# Fastest grit sequence: must each stage remove the whole damaged layer?

**The result.** Grit of size $a$ leaves damage to depth $ca$ and removes material at the rate $ka$, with $c$ dimensionless and $k$ an inverse time. The sizes fall from $a_0$, which left the inherited damage, to a prescribed $a_n$ in $n$ stages, each with a changeover time $\tau$. Put $\theta=\tau k/c$. If each stage removes all previous damage and $n$ is treated as continuous, the fastest size ratio $r=a_{i-1}/a_i$ obeys

$$r(\ln r-1)=\theta ,$$

so that $r=e$ for $\theta=0$.

**Where the assumption enters.** Full removal sets the polishing time of stage $i$ to $ca_{i-1}/(ka_i)$. But that stage leaves its own damage to depth $ca_i$. Suppose that old cracks do not deepen under the finer grit. Removing $c(a_{i-1}-s\,a_i)$, with $0\le s\le1$, then leaves old damage to depth $s\,ca_i$, inside the new damaged layer. The next stage still meets damage of depth $ca_i$. Full removal is $s=0$; the earliest stop is $s=1$.

**Why the ratios stay equal.** With $r_i=a_{i-1}/a_i$ the total time is

$$T=\frac ck\sum_{i=1}^{n}(r_i-s+\theta).$$

The product of the $r_i$ is fixed at $Q=a_0/a_n$, so by the inequality of arithmetic and geometric means equal ratios minimise the sum for any $n$ and $s$. Inserting $n=\ln Q/\ln r$ gives

$$T=\frac{c\ln Q}{k}\,\frac{r-s+\theta}{\ln r},\qquad \frac{dT}{dr}=0\;\Rightarrow\; r(\ln r-1)=\theta-s .$$

The left side of the last equation rises from $-1$ at $r=1$ with slope $\ln r$. There is thus one root $r>1$, a minimum of $T$, unless $\theta=0$ and $s=1$.

**The first correction.** Let $r_0$ be the root for $s=0$. The slope $\ln r_0$ gives

$$r=r_0-\frac{s}{\ln r_0}+O(s^2).$$

**What saves the time.** At the optimum $r-s+\theta=r\ln r$, hence $T_{\min}=(c\ln Q/k)\,r$. The relative saving is therefore $s/(r_0\ln r_0)$ to first order. Keeping the old ratio $r_0$ while stopping early gives $T=(c\ln Q/k)(r_0-s/\ln r_0)$, the same first-order saving. It comes from the shorter stages; readjusting the grit sizes contributes from second order on.

**Size for alumina on β-Ga₂O₃.** Take a model of this process with assumed $c=$ 1, $k=$ 0.004 s⁻¹ and $\tau=$ 500 s, so $\theta=$ 2. Full removal gives $r_0=$ 4.32. For $s=1$ the first correction is −0.684, which lowers the ratio to 3.64; the full equation gives 3.59. The first-order saving in time is 15.8 %.

**Whole stages.** Let the sizes run from 32000 nm to 500 nm. For integer $n$,

$$T_n=\frac{cn}{k}\left(Q^{1/n}-s+\theta\right),$$

which is convex in $n$. Comparison with two and four stages shows that three are fastest for both $s=0$ and $s=1$, with the same ratio 4. The grit sequence stays as it was, while the total time falls from 4500 s to 3750 s, by $nsc/k=$ 750 s or 16.7 %.

Does the time fall because the stages are shorter or because the size ratio is readjusted? The total time is plotted against $r$ for continuous $n$, with $Q=$ 64, $c=$ 1, $k=$ 0.004 s⁻¹ and $\tau=$ 500 s; the points mark two, three and four whole stages, from right to left. Stopping early lowers the whole curve, whereas moving along the lower curve from the old optimum to the new one gains only 1.2 %, because the minimum is flat.

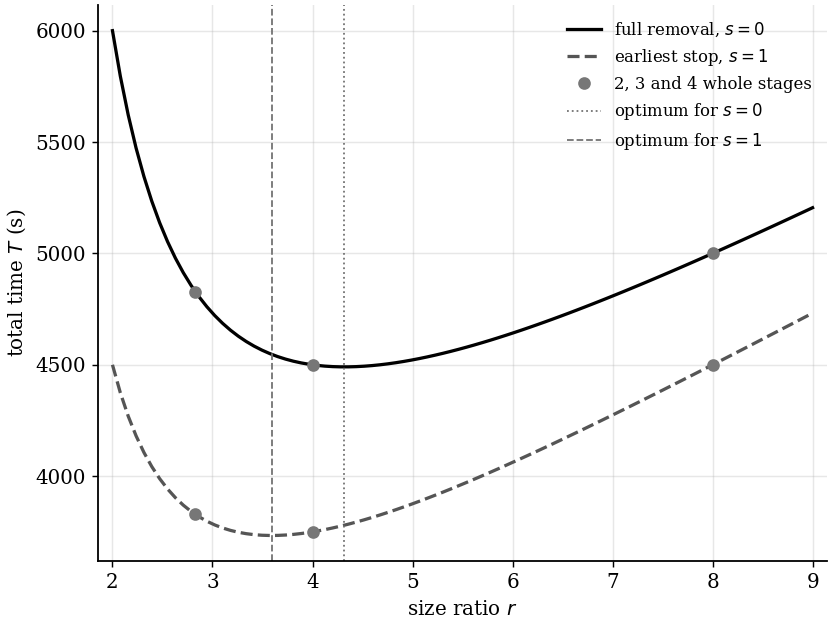

